# Pulse time and power for laser melting of an Ag-In-Sb-Te film on sapphire

## Problem

A thin Ag-In-Sb-Te film lies on a thick sapphire substrate. A laser pulse of constant power is switched on at $t=0$ and absorbed in the film. The absorbed intensity is

$$I(r)=\frac{P}{\pi a^2}\,e^{-r^2/a^2},$$

where $P$ is the total absorbed power and $a$ is the radius at which the intensity has fallen to $1/e$ of its peak.

**Data of the exercise**

- Beam radius $a$: 20 µm
- Film thickness $d$: 10 nm
- Starting temperature $T_0$: 300 K
- Thermal conductivity $k$ of sapphire: 30 W/(m K), compiled value at 300 K (Toher 2017)

**Assumed parameters of the model**

- Volumetric heat capacity $C$ of the substrate: 3 × 10⁶ J/(m³ K)
- Melting temperature $T_m$ of the film: 800 K
- Crystallisation temperature $T_x$ of the film: 450 K
- Thermal conductivity $k_f$ of the film: 2 W/(m K)
- Volumetric heat capacity $C_f$ of the film: 1.5 × 10⁶ J/(m³ K)

**Questions**

1. How does the temperature at the beam centre rise with time?
2. Which absorbed power is the threshold for melting with an arbitrarily long pulse? Does 1 W reach it?
3. After what time does melting begin at 1.2 W, 1.5 W, 2 W and 3 W, and how much energy has been absorbed by then?
4. Which power brings the centre to the melting temperature in 2.0 µs?
5. If the pulse ends at that moment, how long does the centre stay above $T_x$? How does this compare with a pulse of 2 W that also ends at the onset of melting?
6. Do the data justify leaving out the film's own thermal resistance, heat capacity and lateral conduction?

## Solution

### Premises

I treat the sapphire as a uniform, isotropic half-space $z>0$ with constant $k$ and $C$, and I hold $k$ at its 300 K value throughout. No heat leaves through the top, and the contact between film and substrate is perfect. In questions 1 to 5 the film is a sheet that absorbs the light and takes the temperature of the substrate surface. Question 6 tests that step.

I follow the heating up to the onset of melting, so no latent heat enters. The diffusivity is $D=k/C$, which comes to 1.00 × 10⁻⁵ m²/s. I write $\Delta T=T-T_0$. The rise needed for melting is $\Delta T_m=T_m-T_0$, or 500 K.

### 1. The heating law

I start from a unit of heat released at one surface point at time zero. In the insulated half-space it produces the temperature rise

$$g(r,z,t)=\frac{2}{C(4\pi Dt)^{3/2}}\,e^{-(r^2+z^2)/4Dt}.$$

This function satisfies the heat equation, and its $z$-derivative vanishes at $z=0$, as the insulated top demands. The factor 2 makes the heat content of the half-space, $\int C g\,dV$, equal to one.

For $z=0$ I split $g$ into a depth factor and a normalised Gaussian in the surface plane:

$$g(r,0,t)=\frac{1}{C\sqrt{\pi Dt}}\cdot\frac{e^{-r^2/4Dt}}{4\pi Dt}.$$

The laser deposits heat over the whole spot, so I convolve the planar Gaussian with $I(r)$. Two normalised Gaussians with squared radii $a^2$ and $4Dt$ convolve to a normalised Gaussian with squared radius $a^2+4Dt$. The beam has been on for a time $t$, and I sum over the age $t'$ of each deposited portion of heat:

$$\Delta T(r,t)=\int_0^t \frac{1}{C\sqrt{\pi Dt'}}\;\frac{P}{\pi(a^2+4Dt')}\;e^{-r^2/(a^2+4Dt')}\,dt'.$$

At a depth $z$ the integrand gains the factor $e^{-z^2/4Dt'}$. Neither exponential exceeds one, so the centre of the surface is the hottest point. Melting therefore begins there.

I set $r=0$ and substitute $u=\sqrt{4Dt'}$. Then $dt'=u\,du/(2D)$ and $\sqrt{\pi Dt'}=\sqrt{\pi}\,u/2$. The factors of $u$ cancel, and with $CD=k$ I get

$$\Delta T(0,t)=\frac{P}{\pi^{3/2}k}\int_0^{\sqrt{4Dt}}\frac{du}{a^2+u^2},$$

$$\boxed{\Delta T(0,t)=\frac{P}{\pi^{3/2}ka}\,\arctan\sqrt{\frac{4Dt}{a^2}}}$$

The units agree: W divided by W/(m K) times m leaves K, and the argument of the arctangent is a pure number.

The law contains one time scale,

$$\tau=\frac{a^2}{4D},$$

with units m²/(m²/s) = s. Here it is 10 µs.

**Short times.** For $t\ll\tau$ the arctangent approaches its argument, so

$$\Delta T\to\frac{2I(0)}{k}\sqrt{\frac{Dt}{\pi}},\qquad I(0)=\frac{P}{\pi a^2}.$$

The radius enters this limit through the peak intensity alone. It is the result for one-dimensional heat flow into the substrate.

**Long times.** For $t\gg\tau$ the arctangent approaches $\pi/2$, and

$$\Delta T_\infty=\frac{P}{2\sqrt{\pi}\,ka}.$$

I can check this without the time integral. A steady point source of power $q$ on the surface sends its heat through hemispheres of area $2\pi R^2$, which gives $\Delta T=q/(2\pi kR)$. Summing over rings of the beam gives the centre temperature

$$\Delta T_\infty=\int_0^\infty\frac{I(r)\,2\pi r\,dr}{2\pi kr}=\frac{1}{k}\int_0^\infty I(r)\,dr=\frac{P}{2\sqrt{\pi}\,ka}.$$

The two routes agree.

### 2. Threshold power

Setting $\Delta T_\infty=\Delta T_m$ gives

$$P_m=2\sqrt{\pi}\,k\,a\,\Delta T_m .$$

The units are W/(m K) · m · K = W. I put in 30 W/(m K), 2 × 10⁻⁵ m and 500 K and obtain

**$P_m$ = 1.06 W.**

At a finite time the arctangent is below $\pi/2$. A pulse must therefore exceed $P_m$ to reach the melting temperature in finite time.

The power of 1 W lies below the threshold. Its steady rise is 470 K, so the centre approaches 770 K from below and does not melt.

The radius convention matters here. If the beam is specified by the radius $w$ at which the intensity is $1/e^2$ of its peak, then $w=\sqrt2\,a$, which is 28.3 µm for this beam. Inserting $w$ in place of $a$ would raise the calculated threshold by the factor $\sqrt2$.

### 3. Time to the onset of melting

I divide the heating law by the steady rise and set $\Delta T=\Delta T_m$:

$$\frac{2}{\pi}\arctan\sqrt{\frac{t_m}{\tau}}=\frac{P_m}{P}.$$

For $P>P_m$ this has one solution, because the arctangent increases steadily:

$$\boxed{t_m=\frac{a^2}{4D}\tan^2\theta,\qquad \theta=\frac{\pi P_m}{2P}}$$

The absorbed energy at that moment is $E_m=Pt_m$, with units W · s = J.

| $P$ (W) | $t_m$ (µs) | $E_m$ (µJ) |
|---:|---:|---:|
| 1.2 | 306 | 368 |
| 1.5 | 41.3 | 62.0 |
| 2 | 12.2 | 24.4 |
| 3 | 3.88 | 11.6 |

Both columns fall as the power rises. For the energy this follows from

$$E_m=\frac{\pi P_m\tau}{2}\,\frac{\tan^2\theta}{\theta}
=\frac{\pi P_m\tau}{2}\,\tan\theta\cdot\frac{\tan\theta}{\theta}.$$

The factor $\tan\theta$ increases with $\theta$ on $0<\theta<\pi/2$. So does $\tan\theta/\theta$, since

$$\frac{d}{d\theta}\frac{\tan\theta}{\theta}=\frac{\theta-\sin\theta\cos\theta}{\theta^2\cos^2\theta}>0 .$$

More power means a smaller $\theta$, and hence less energy to reach melting. A slower pulse gives the heat more time to spread into the substrate.

**Sensitivity to power.** I differentiate $\ln t_m$ with respect to $\ln P$. Because $\theta\propto1/P$,

$$\frac{d\ln t_m}{d\ln P}=-\frac{4\theta}{\sin2\theta}.$$

At 1.2 W this is −15.9, and at 3 W it is −2.48. The derivative diverges at the threshold, where $\theta\to\pi/2$. It tends to $-2$ at high power, where $\theta\to0$. A small relative error in power therefore produces a larger relative error in melting time near the threshold than far above it.

### 4. Power for a prescribed pulse time

Now the time $t_p$ is fixed at 2.0 µs and I solve the heating law for the power:

$$P=\frac{\pi^{3/2}\,k\,a\,\Delta T_m}{\arctan\sqrt{t_p/\tau}}.$$

The ratio $t_p/\tau$ is 0.200, and the arctangent is 0.421. This gives

**$P$ = 3.97 W,**

with an absorbed energy of 7.94 µJ.

The one-dimensional limit offers a check on the size. Solved for power, it reads

$$P_{1\mathrm D}=\frac{\pi^{3/2}ka^2\Delta T_m}{2\sqrt{Dt_p}},$$

which gives 3.74 W. This is lower than the full result, as it must be: $\arctan x<x$ for $x>0$. The one-dimensional formula leaves out the heat that spreads sideways.

The full result is compared with the one-dimensional limit in the figure, which shows the power needed to reach $T_m$ at the end of a pulse of length $t_p$, with $a$ = 20 µm, $k$ = 30 W/(m K), $C$ = 3 × 10⁶ J/(m³ K) and $\Delta T_m$ = 500 K held fixed. The two curves merge for pulses much shorter than $\tau$ = 10 µs. For long pulses the full result levels off towards the threshold $P_m$, while the one-dimensional limit keeps falling and drops below it.

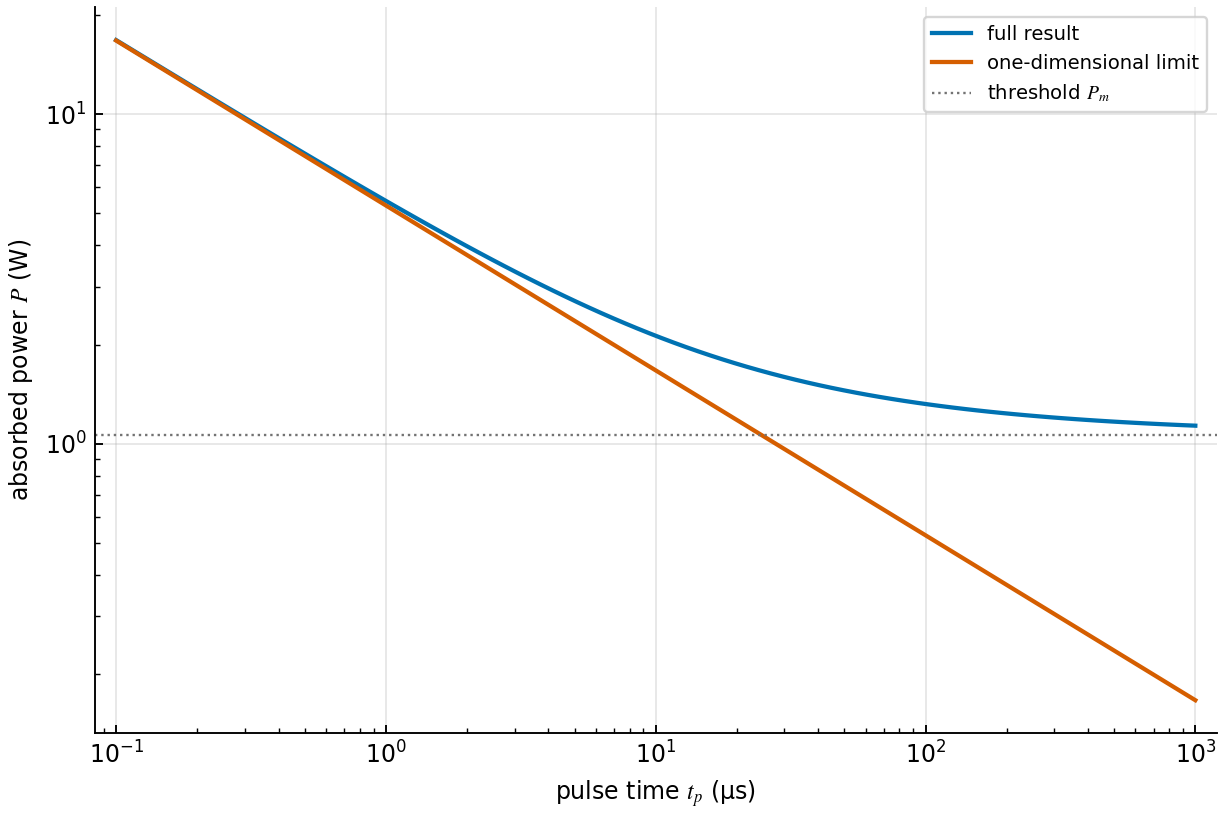

### 5. Cooling after the pulse

The heat equation is linear. I represent switching off at $t_p$ by keeping the original source on and adding a source $-P$ from $t_p$ onwards. With $s=(t-t_p)/\tau$ and $y=t_p/\tau$, the centre temperature after the pulse is

$$\Delta T=\frac{P}{\pi^{3/2}ka}\left[\arctan\sqrt{y+s}-\arctan\sqrt{s}\right].$$

The pulse ends when the rise is $\Delta T_m$, so at $s=0$ the bracket is $\arctan\sqrt y$. The centre reaches the crystallisation temperature when

$$\arctan\sqrt{y+s}-\arctan\sqrt{s}=f\arctan\sqrt{y},\qquad f=\frac{T_x-T_0}{T_m-T_0}.$$

Here $f$ is 0.300. The derivative of $\arctan\sqrt s$ is $1/[2\sqrt s\,(1+s)]$, which decreases with $s$. The left side therefore falls steadily, from $\arctan\sqrt y$ towards zero, and the equation has one root. I find it numerically and multiply by $\tau$.

| Power (W) | Pulse length (µs) | Time above $T_x$ after the pulse (µs) | Mean cooling rate from $T_m$ to $T_x$ (K/µs) |
|---:|---:|---:|---:|
| 3.97 | 2 | 2.54 | 138 |
| 2 | 12.2 | 6.94 | 50.5 |

Both pulses bring the centre to the same peak temperature. The shorter, stronger one leaves it above $T_x$ for less time.

The centre is still the hottest point during cooling. The temperature after the pulse is the same integral over heat ages, now taken from $t-t_p$ to $t$, and its exponential factors still do not exceed one. Once the centre has fallen below $T_x$, the whole film has.

### 6. Is the film negligible?

I use the pulse from question 4 for the first two tests. Among the melting pulses considered here it has the highest power and the lowest absorbed energy, so it is the most demanding case for both.

**Thermal resistance.** The largest temperature drop across the film arises if all the light is absorbed at its top face. The peak flux $P/(\pi a^2)$ must then cross the full thickness:

$$\delta T_f=\frac{P\,d}{\pi a^2k_f}.$$

The units are W · m divided by m² · W/(m K), which leaves K. The result is 15.8 K, less than one twentieth of $\Delta T_m$.

**Heat capacity.** Heating the film at the centre takes $C_f\,d\,\Delta T_m$ per unit area. The laser supplies $Pt_p/(\pi a^2)$ per unit area. Their ratio,

$$\frac{\pi a^2C_f\,d\,\Delta T_m}{P\,t_p},$$

is 0.00119, less than one hundredth.

**Lateral conduction.** The film carries heat away from the centre at the rate $k_fd\,|\nabla^2\Delta T|$ per unit area, where the Laplacian acts in the surface plane. I estimate it with the temperature field found above. At $r=0$ the Laplacian of $e^{-r^2/(a^2+u^2)}$ is $-4/(a^2+u^2)$, so

$$|\nabla^2\Delta T|=\frac{P}{\pi^{3/2}k}\int_0^{\sqrt{4Dt}}\frac{4\,du}{(a^2+u^2)^2}<\frac{P}{\sqrt\pi\,ka^3}.$$

The bound is the value of the integral for an infinite upper limit. Divided by the peak absorbed flux, the lateral loss is below

$$\frac{\sqrt\pi\,k_f\,d}{k\,a},$$

which is 5.91 × 10⁻⁵. This bound does not depend on power or pulse length.

With the assumed film parameters, all three effects are small corrections for the melting pulses treated here. The resistance is the largest of them.

## Results

- Heating law: $\Delta T(0,t)=\dfrac{P}{\pi^{3/2}ka}\arctan\sqrt{4Dt/a^2}$.
- Threshold for melting: 1.06 W absorbed. A pulse of 1 W does not melt the film.
- Onset of melting: 306 µs at 1.2 W, falling to 3.88 µs at 3 W.
- Melting temperature reached in 2.0 µs: 3.97 W absorbed.
- Time above $T_x$ after that pulse: 2.54 µs, against 6.94 µs after the 2 W pulse.

These numbers belong to the model with the assumed heat capacities, film conductivity and transition temperatures, and with the conductivity of sapphire held constant.